# Floquet-dressed surfaces and hopping at a one-photon resonance

## 1. Premises and conventions

**P1. Nuclei.** A homonuclear diatomic molecule of reduced mass $M$ has classical nuclear coordinates $Q=(R,\theta)$. Here $R$ is the bond length and $\theta$ the angle between the bond and the polarisation of the light. The bond moves in a plane that contains the polarisation. With conjugate momenta $P=(P_R,P_\theta)$, the kinetic energy is

$$K=\tfrac12\,P\cdot\mathsf M^{-1}P,\qquad \mathsf M=\mathrm{diag}(M,\,MR^2),$$

and $\nabla=(\partial_R,\partial_\theta)$.

**P2. Electrons.** Two real Born–Oppenheimer states $|1\rangle$, $|2\rangle$ are kept, with energies $E_1(R)<E_2(R)$. Their field-free derivative couplings are set to zero.

**P3. Dipole.** The two states have opposite inversion parity. The dipole operator is odd, so its diagonal elements vanish. The transition dipole $\boldsymbol\mu$ is taken real and along the bond, with magnitude $\mu(R)$.

**P4. Field.** The field is classical and linearly polarised, $\boldsymbol{\mathcal E}_0\cos(\omega t+\varphi)$, with constant amplitude. It couples in the electric-dipole approximation. The choice $\varphi=0$ gives $\boldsymbol{\mathcal E}_0\cos\omega t$; the phase is kept for averaging.

**P5. Resonance.** At a bond length $R_c$, $E_2-E_1=\hbar\omega$. There $\mu\neq0$, and the forces $F_k=-dE_k/dR$ differ: $\Delta F=F_2-F_1\neq0$.

By P2–P4 the electronic Hamiltonian is

$$H(Q,t)=\sum_{k=1,2}E_k|k\rangle\langle k|+2\cos(\omega t+\varphi)\,V\sigma_x, \tag{1}$$

where $\sigma_x=|1\rangle\langle2|+|2\rangle\langle1|$ and

$$V(Q)=-\tfrac12\,\boldsymbol\mu\cdot\boldsymbol{\mathcal E}_0=-\tfrac12\,\mu(R)\,\mathcal E_0\cos\theta. \tag{2}$$

Three further premises, P6–P8, are stated where they enter.

## 2. Floquet expansion

Along any path $Q(t)$, write the electronic state as

$$|\psi\rangle=\sum_{k}\sum_{n=-\infty}^{\infty}c_{k,n}(t)\,e^{in(\omega t+\varphi)}\,|k\rangle. \tag{3}$$

Insert this in $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$. On the left, each term gives $i\hbar\dot c_{k,n}-n\hbar\omega\,c_{k,n}$. On the right,

$$2\cos(\omega t+\varphi)\,e^{in(\omega t+\varphi)}=e^{i(n+1)(\omega t+\varphi)}+e^{i(n-1)(\omega t+\varphi)}.$$

The Schrödinger equation is therefore satisfied for every $\varphi$ if the coefficients of each harmonic agree:

$$i\hbar\,\dot c_{k,n}=(E_k+n\hbar\omega)\,c_{k,n}+V\,(c_{\bar k,n-1}+c_{\bar k,n+1}). \tag{4}$$

Here $\bar k$ denotes the other electronic state. A molecule that starts in $|1\rangle$ is described by $c_{1,0}=1$, with all other coefficients zero.

Introduce orthonormal vectors $|k,n\rangle$, called bare states, and the operators $\hat n|k,n\rangle=n|k,n\rangle$ and $S|k,n\rangle=|k,n+1\rangle$. Equation (4) is then a Schrödinger equation with the Floquet Hamiltonian

$$H_F=H_{\rm mat}+\hbar\omega\,\hat n,\qquad H_{\rm mat}=\sum_kE_k|k\rangle\langle k|+V\sigma_x(S+S^\dagger). \tag{5}$$

$H_F$ depends on $Q$ and has no explicit time dependence. Its diagonal elements are the surfaces $E_k(R)+n\hbar\omega$: copies of each potential curve, spaced by $\hbar\omega$. The coupling changes $k$ and changes $n$ by one.

## 3. The index $n$ counts photons

Take one path $Q(t)$ for all phases $\varphi$. Two rules follow from (3):

- Multiplying $|\psi\rangle$ by $e^{i(\omega t+\varphi)}$ acts on the coefficients as $S$.
- The harmonics are orthonormal under the average over $\varphi$, written as an overbar. This average turns matrix elements in $|\psi\rangle$ into matrix elements $\langle\cdots\rangle$ in the vector of the $c_{k,n}$.

Applied to (1), the rules give $\overline{\langle\psi|H|\psi\rangle}=\langle H_{\rm mat}\rangle$. Thus $H_{\rm mat}$ represents the electronic energy, dipole interaction included.

The power delivered by the field is the mean of $\partial H/\partial t$ at fixed $Q$. Since $\partial H/\partial t=-2\omega V\sin(\omega t+\varphi)\,\sigma_x$,

$$\overline{\langle\psi|\partial_tH|\psi\rangle}=i\omega V\,\langle\sigma_x(S-S^\dagger)\rangle. \tag{6}$$

The commutators $[S,\hat n]=-S$ and $[S^\dagger,\hat n]=S^\dagger$ give

$$\frac{d\langle\hat n\rangle}{dt}=\frac i\hbar\langle[H_F,\hat n]\rangle=-\frac{iV}{\hbar}\langle\sigma_x(S-S^\dagger)\rangle.$$

Comparison with (6) yields

$$\overline{\langle\psi|\partial_tH|\psi\rangle}=-\hbar\omega\,\frac{d\langle\hat n\rangle}{dt}. \tag{7}$$

The work done on the molecule equals the decrease of $\hbar\omega\langle\hat n\rangle$. So $n\hbar\omega$ is the photon energy, counted from its initial value, and $n=-1$ means that one photon has been absorbed.

## 4. Reduction to the resonant pair

The surfaces of $|1,0\rangle$ and $|2,-1\rangle$ are $E_1$ and $E_2-\hbar\omega$. Their difference is the detuning

$$\delta(R)=E_2(R)-E_1(R)-\hbar\omega.$$

By P5 they cross at $R_c$, where $d\delta/dR=-\Delta F$. The same crossing recurs between $|1,n\rangle$ and $|2,n-1\rangle$ for every $n$.

Each member of the pair has one further neighbour in (4). The state $|1,0\rangle$ couples to $|2,1\rangle$, which lies $2\hbar\omega+\delta$ above it. The state $|2,-1\rangle$ couples to $|1,-2\rangle$, which lies $2\hbar\omega+\delta$ below it.

**P6. Rotating-wave condition.** $|V|\ll\hbar\omega$ and $|\delta|\ll\hbar\omega$ in the region considered.

Second-order perturbation theory then shifts $|1,0\rangle$ by $-V^2/(2\hbar\omega+\delta)$ and $|2,-1\rangle$ by the opposite amount. To leading order the detuning changes by the Bloch–Siegert shift

$$\delta_{\rm BS}=\frac{V^2}{\hbar\omega}. \tag{8}$$

This is smaller than $|V|$ by the factor $|V|/\hbar\omega$, and it is dropped together with the outer states. In the basis $(|1,0\rangle,|2,-1\rangle)$ there remains

$$H_{\rm RW}=\bar U+\begin{pmatrix}-\delta/2&V\\V&\delta/2\end{pmatrix},\qquad \bar U=\tfrac12(E_1+E_2-\hbar\omega). \tag{9}$$

The rotating-wave coupling has magnitude $|\boldsymbol\mu\cdot\boldsymbol{\mathcal E}_0|/2$. The factor $1/2$ arises because one of the two exponentials in the cosine connects the pair. Each electronic state now carries a single harmonic in (3), so its population is independent of $\varphi$.

## 5. Dressed surfaces and the light-induced cone

Define a gap $G$ and a mixing angle $\chi$ by

$$G=\sqrt{\delta^2+4|V|^2},\qquad \delta=G\cos\chi,\qquad V=\frac{G}{2}\sin\chi.$$

Substitution in (9) verifies the eigenvectors, called dressed states,

$$|+\rangle=\sin\tfrac\chi2\,|1,0\rangle+\cos\tfrac\chi2\,|2,-1\rangle,$$

$$|-\rangle=\cos\tfrac\chi2\,|1,0\rangle-\sin\tfrac\chi2\,|2,-1\rangle,$$

and the eigenvalues

$$W_\pm=\bar U\pm\tfrac12\sqrt{\delta^2+(\boldsymbol\mu\cdot\boldsymbol{\mathcal E}_0)^2}. \tag{10}$$

**Gap.** At $R_c$ the detuning vanishes, and

$$W_+-W_-=2|V|=|\boldsymbol\mu\cdot\boldsymbol{\mathcal E}_0|. \tag{11}$$

**Photon content.** The mean index $n_\pm=\langle\pm|\hat n|\pm\rangle$ is minus the weight of $|2,-1\rangle$:

$$n_\pm=-\tfrac12\left(1\pm\frac\delta G\right). \tag{12}$$

**Non-adiabatic coupling.** Differentiating the eigenvectors gives $\nabla|+\rangle=\tfrac12\nabla\chi\,|-\rangle$ and $\nabla|-\rangle=-\tfrac12\nabla\chi\,|+\rangle$. With $\tfrac12\tan\chi=V/\delta$,

$$d\equiv\langle-|\nabla|+\rangle=\tfrac12\nabla\chi=\frac{\delta\,\nabla V-V\,\nabla\delta}{G^2}. \tag{13}$$

At $R=R_c$ with $V\ne0$, the first term of the numerator vanishes. There $d$ is radial, with magnitude $|\Delta F|/(4|V|)$.

**Conical intersection.** A degeneracy requires both $\delta=0$ and $V=0$. By (2) these hold at $R=R_c$, $\theta=\pi/2$. Put $x=R-R_c$ and $y=\theta-\pi/2$. To first order $\delta=-\Delta F\,x$ and $V=\tfrac12\mu(R_c)\mathcal E_0\,y$, so

$$W_+-W_-=\sqrt{\Delta F^2x^2+\mu(R_c)^2\mathcal E_0^2\,y^2}. \tag{14}$$

The splitting is linear in every direction of the $(x,y)$ plane: the surfaces form a double cone. The frequency fixes its position through P5, and the amplitude fixes its angular slope. At the apex $V=0$ makes the full matrix (5) diagonal, so the degeneracy does not depend on P6.

A small loop around the apex takes the point $(\delta/2,V)$ once around the origin. Hence $\chi$ changes by $\pm2\pi$, both dressed states change sign, and

$$\oint d\cdot dQ=\pm\pi. \tag{15}$$

## 6. Hopping and the energy balance

Expand the state as $C_+|+\rangle+C_-|-\rangle$. The basis moves with $Q(t)$, and (13) gives

$$\dot C_\pm=-\frac i\hbar W_\pm C_\pm\pm(\dot Q\cdot d)\,C_\mp.$$

The terms in $W_\pm$ drop out of the populations, leaving the flux

$$J\equiv\frac{d|C_+|^2}{dt}=-\frac{d|C_-|^2}{dt}=2(\dot Q\cdot d)\,\mathrm{Re}(C_+^*C_-). \tag{16}$$

If the nuclei are quantised, expansion (3) leads to the Hamiltonian $\hat K+H_F$. It contains no time, so its mean value is conserved. The hopping scheme imposes this conservation law on each trajectory.

**P7. Hopping rules.**

1. Between hops, a trajectory follows Hamilton's equations for $K+W_j$, where $j=\pm$ labels its active surface.
2. In a time $dt$ it hops from $-$ to $+$ with probability $\max(J,0)\,dt/|C_-|^2$, and from $+$ to $-$ with probability $\max(-J,0)\,dt/|C_+|^2$.
3. A hop $j\to j'$ leaves $Q$ unchanged and changes $P$ along $d$ by the smallest amount that conserves $K+W$.

**Populations.** Consider trajectories that share one path and have enough energy for every hop. Suppose the fractions on the two surfaces equal $|C_\pm|^2$ at some time. Rule 2 then moves a net fraction $J\,dt$ upward, which matches (16). The fractions therefore remain equal to $|C_\pm|^2$.

**Momentum jump.** Put $P'=P+\gamma d$, and define $A=d\cdot\mathsf M^{-1}d$ and $B=\dot Q\cdot d$. Since $\dot Q=\mathsf M^{-1}P$, rule 3 reads

$$\tfrac12A\gamma^2+B\gamma+W_{j'}-W_j=0.$$

The root of smaller magnitude is

$$\gamma=\frac{-B+\mathrm{sgn}(B)\sqrt{B^2-2(W_{j'}-W_j)A}}{A}. \tag{17}$$

For a downward hop the root is real. An upward hop needs $\tfrac12B^2/A\ge G$ and is rejected otherwise. At $R_c$, where $d$ is radial, this condition becomes $\tfrac12M\dot R^2\ge|\boldsymbol\mu\cdot\boldsymbol{\mathcal E}_0|$.

**Matter plus photon energy.** By (5), the matter energy on surface $j$ is

$$E_{\rm mat}=K+\langle j|H_{\rm mat}|j\rangle=K+W_j-\hbar\omega\,n_j.$$

Rule 1 conserves $K+W_j$ between hops, because $W_j$ has no explicit time dependence. Rule 3 conserves it at hops. Along the whole trajectory, therefore,

$$E_{\rm mat}+\hbar\omega\,n_j=\text{constant}. \tag{18}$$

By (12), an upward hop changes the matter energy by

$$-\hbar\omega\,(n_+-n_-)=\hbar\omega\,\frac\delta G. \tag{19}$$

At $\delta=0$ this vanishes: the photon content stays the same, and the kinetic energy pays for the gap.

For $|\delta|\gg|V|$ the dressed states reduce to bare states. A trajectory that starts in such a region on $|1,0\rangle$ and ends in such a region on $|2,-1\rangle$ obeys

$$K_{\rm final}+E_2(R_{\rm final})=K_{\rm initial}+E_1(R_{\rm initial})+\hbar\omega, \tag{20}$$

whatever the number of hops on the way.

## 7. Probability of remaining on the bare state

**P8. Uniform sweep.** The molecule passes $R_c$ once, with constant radial speed $v=|\dot R|$, constant $V$ (fixed $\theta$ and $\mu$), and $\delta$ linear in $R$. The passage has two energy scales, $2|V|$ and $\sqrt{\hbar v|\Delta F|}$; call the larger one $\epsilon$. The sweep is taken to extend to $|\delta|\gg\epsilon$ on both sides, and its ends are sent to infinity. To be compatible with constant speed and with P6, we require $\epsilon\ll\tfrac12Mv^2$ and $\epsilon\ll\hbar\omega$.

**Step 1: scaled equations.** Let the crossing occur at $t=0$, so that $\delta=\pm\kappa t$ with $\kappa=v|\Delta F|$. Remove a common phase by writing $(a,b)=(c_{1,0},c_{2,-1})\exp(i\int E_1\,dt/\hbar)$. For the upper sign, (9) gives

$$i\hbar\,\dot a=Vb,\qquad i\hbar\,\dot b=\kappa t\,b+Va.$$

The lower sign is mapped onto this case by $(a,b)\to(a^*,-b^*)$, which preserves the populations. Define

$$\tau=t\sqrt{\kappa/\hbar},\qquad g=\frac{V}{\sqrt{\hbar\kappa}},\qquad \lambda=g^2=\frac{V^2}{\hbar v|\Delta F|}.$$

With primes for $d/d\tau$,

$$ia'=gb,\qquad ib'=\tau b+ga. \tag{21}$$

These equations conserve $|a|^2+|b|^2$. The initial condition is $|a|\to1$, $b\to0$ as $\tau\to-\infty$. For $g=0$ the populations are constant; take $g\ne0$ below.

**Step 2: one equation.** Differentiate the second equation of (21) and use the first:

$$b''+i\tau b'+(i+\lambda)\,b=0. \tag{22}$$

Conversely, any solution of (22) solves (21) with $ga=ib'-\tau b$.

**Step 3: integral solution.** Try

$$b(\tau)=N\int_0^{\infty e^{i\pi/4}}f\,du,\qquad f=u^{-i\lambda}\,e^{iu^2/2-iu\tau}, \tag{23}$$

with the principal branch of the power. On the ray $\arg u=\pi/4$ the factor $e^{iu^2/2}$ is a decaying Gaussian. The integral thus converges and may be differentiated under the sign. The operator in (22) acts on $f$ as

$$(-u^2+u\tau+i+\lambda)\,f=i\,\frac{\partial(uf)}{\partial u}.$$

The product $uf$ vanishes at both ends of the ray, so (23) solves (22).

**Step 4: early times.** For $\tau\to-\infty$, the factor $e^{iu|\tau|}$ confines the integral to $|u|\lesssim1/|\tau|$. By Watson's lemma, the leading term follows on replacing $e^{iu^2/2}$ by 1. Turning the ray to $u=iw$ gives Euler's integral:

$$b\simeq iN e^{\pi\lambda/2}\int_0^\infty w^{-i\lambda}e^{-w|\tau|}\,dw=iNe^{\pi\lambda/2}\,\Gamma(1-i\lambda)\,|\tau|^{-1+i\lambda}.$$

Hence $b\to0$, as required, and $b'$ is of order $\tau^{-2}$. From $ga=ib'-\tau b$,

$$|ga|\to|N|\,e^{\pi\lambda/2}\,|\Gamma(1-i\lambda)|.$$

Set $|a|\to1$ and use $|\Gamma(1-i\lambda)|^2=\pi\lambda/\sinh\pi\lambda$, a consequence of the reflection formula:

$$|N|^2=\frac{e^{-\pi\lambda}\sinh\pi\lambda}{\pi}=\frac{1-e^{-2\pi\lambda}}{2\pi}. \tag{24}$$

**Step 5: late times.** For $\tau>0$, turn the ray onto the positive real axis. The arc at infinity contributes nothing, because the exponential in $f$ has modulus $\exp[-\mathrm{Im}\,u\,(\mathrm{Re}\,u-\tau)]$.

The phase $u^2/2-u\tau$ is stationary at $u=\tau$, with second derivative 1, and $|u^{-i\lambda}|=1$ on the real axis. By the method of stationary phase, this point contributes a term of modulus $\sqrt{2\pi}$ as $\tau\to+\infty$. The end point $u=0$ contributes a term of order $1/\tau$. Therefore

$$|b|^2\to2\pi|N|^2=1-e^{-2\pi\lambda}.$$

**Result.** Conservation of the norm gives the probability of remaining on the bare state $|1,0\rangle$, which has the Landau–Zener form:

$$\boxed{P_{\rm bare}=\exp\left[-\frac{2\pi\,(\boldsymbol\mu\cdot\boldsymbol{\mathcal E}_0/2)^2}{\hbar v\,|\Delta F|}\right]} \tag{25}$$

It holds under P1–P6 and P8, with $\boldsymbol\mu$, $v$ and $\Delta F$ taken at the crossing.

**Meaning for hops.** Far from the crossing, $|1,0\rangle$ is the lower dressed state where $\delta>0$ and the upper one where $\delta<0$. The two outcomes of a passage are thus:

- With probability $P_{\rm bare}$ the molecule changes dressed surface, by an odd number of hops. It ends in $|1\rangle$ with no net absorption.
- With probability $1-P_{\rm bare}$ it ends on its initial dressed surface. It is then in $|2\rangle$ and has absorbed one photon, in accordance with (20).

**Orientation.** By (2),

$$P_{\rm bare}(\theta)=e^{-\Lambda\cos^2\theta},\qquad \Lambda=\frac{\pi\mu^2\mathcal E_0^2}{2\hbar v|\Delta F|}. \tag{26}$$

A path through the apex of the cone, $\theta=\pi/2$, has $P_{\rm bare}=1$. For bonds distributed isotropically in space with a common speed, $z=\cos\theta$ is uniformly distributed, and

$$\langle P_{\rm bare}\rangle_{\rm iso}=\int_0^1e^{-\Lambda z^2}dz=\frac{\sqrt\pi\;\mathrm{erf}\sqrt\Lambda}{2\sqrt\Lambda}. \tag{27}$$

## 8. Numerical illustration: a model of Na₂ at 660 nm

**Model.** Take two atoms of mass 22.99 amu, so that $M$ = 11.49 amu, and two displaced parabolas,

$$E_1=\tfrac12k(R-R_1)^2,\qquad E_2=T+\tfrac12k(R-R_2)^2.$$

The following parameters are assumed, and all results below belong to this model:

| Assumed parameter | Value |
|---|---|
| Force constant $k$ | 0.8 eV/Å² |
| Lower minimum $R_1$ | 3.1 Å |
| Upper minimum $R_2$ | 3.6 Å |
| Energy offset $T$ | 1.8 eV |
| Transition dipole $\mu$, independent of $R$ | 10 D |
| Radial kinetic energy at the crossing | 0.5 eV |

The light has wavelength 660 nm and intensity $I=\tfrac12\varepsilon_0c\,\mathcal E_0^2$ = 1.0 × 10¹⁰ W/cm². This gives $\hbar\omega$ = 1.879 eV and $\mathcal E_0$ = 2.74 × 10⁸ V/m.

**Crossing.** The force constants are equal, so $\delta$ is linear in $R$, with

$$\Delta F=k(R_2-R_1),\qquad R_c=R_1+\frac{T+\tfrac12k(R_2-R_1)^2-\hbar\omega}{\Delta F}.$$

Thus $\Delta F$ = 0.400 eV/Å, and the conical intersection lies at $R_c$ = 3.15 Å, $\theta=\pi/2$. The radial speed is $v$ = 2900 m/s.

**Small parameters.** The coupling is largest at $\theta=0$, where $|V|$ = 28.6 meV. There $|V|/\hbar\omega$ = 0.015, and the shift (8) is 0.43 meV. The scale $\sqrt{\hbar v|\Delta F|}$ = 87.3 meV exceeds the largest gap at $R_c$, so it is the $\epsilon$ of P8. It amounts to 0.17 of the kinetic energy and 0.046 of the photon energy.

The plot below shows the dressed surfaces (10) against bond length at $\theta=0$ and $I$ = 1.0 × 10¹⁰ W/cm², together with the bare surfaces $E_1$ and $E_2-\hbar\omega$. The coupling opens a gap of 57.1 meV at $R_c$, and $W_-$ changes from mainly $|1,0\rangle$ to mainly $|2,-1\rangle$ as the bond stretches through it. At $\theta=\pi/2$ the coupling vanishes, so the dressed surfaces lie on the bare curves and touch at $R_c$, the apex of the cone.

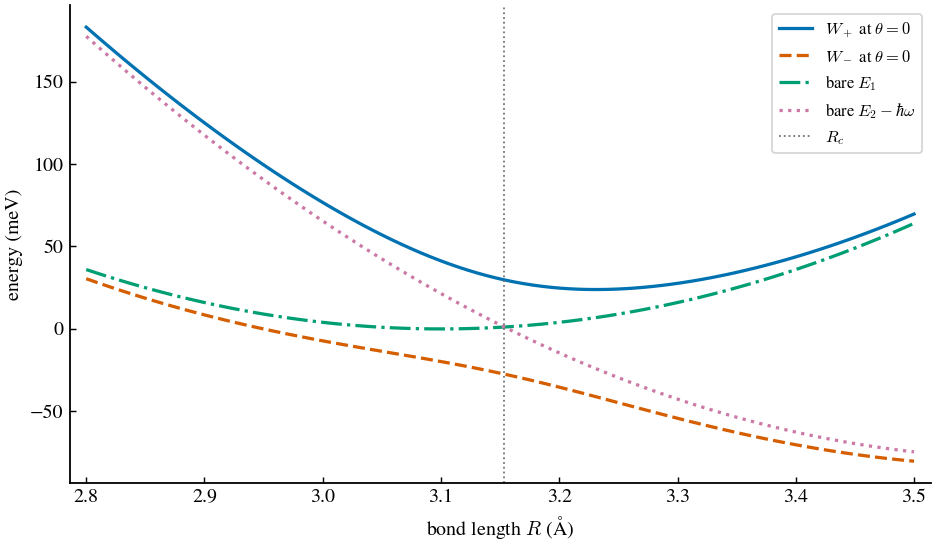

**One uniform passage.** Equation (26) gives $\Lambda$ = 0.673. From (11) and (25):

| $\theta$ | Gap at $R_c$ (meV) | $P_{\rm bare}$ | Absorption probability |
|---|---|---|---|
| $0$ | 57.1 | 0.510 | 0.490 |
| $\pi/6$ | 49.5 | 0.604 | 0.396 |
| $\pi/3$ | 28.6 | 0.845 | 0.155 |
| $\pi/2$ | 0 | 1 | 0 |

The isotropic average (27) is $\langle P_{\rm bare}\rangle_{\rm iso}$ = 0.815.

**Energy balance.** Let the bond stretch through $R_c$ at $\theta=0$, starting on $|1,0\rangle$. For $R<R_c$ the detuning is positive, so the trajectory arrives on $W_-$.

An upward hop at $R_c$ lowers the kinetic energy from 0.5 eV to 0.443 eV and the speed to 2730 m/s. The mean photon index is $-1/2$ before and after this hop. Without a further hop, the trajectory leaves on $|1,0\rangle$ with its initial matter energy.

A trajectory that stays on $W_-$ leaves on $|2,-1\rangle$. Its matter energy has risen by 1.879 eV, and the photon energy has fallen by the same amount.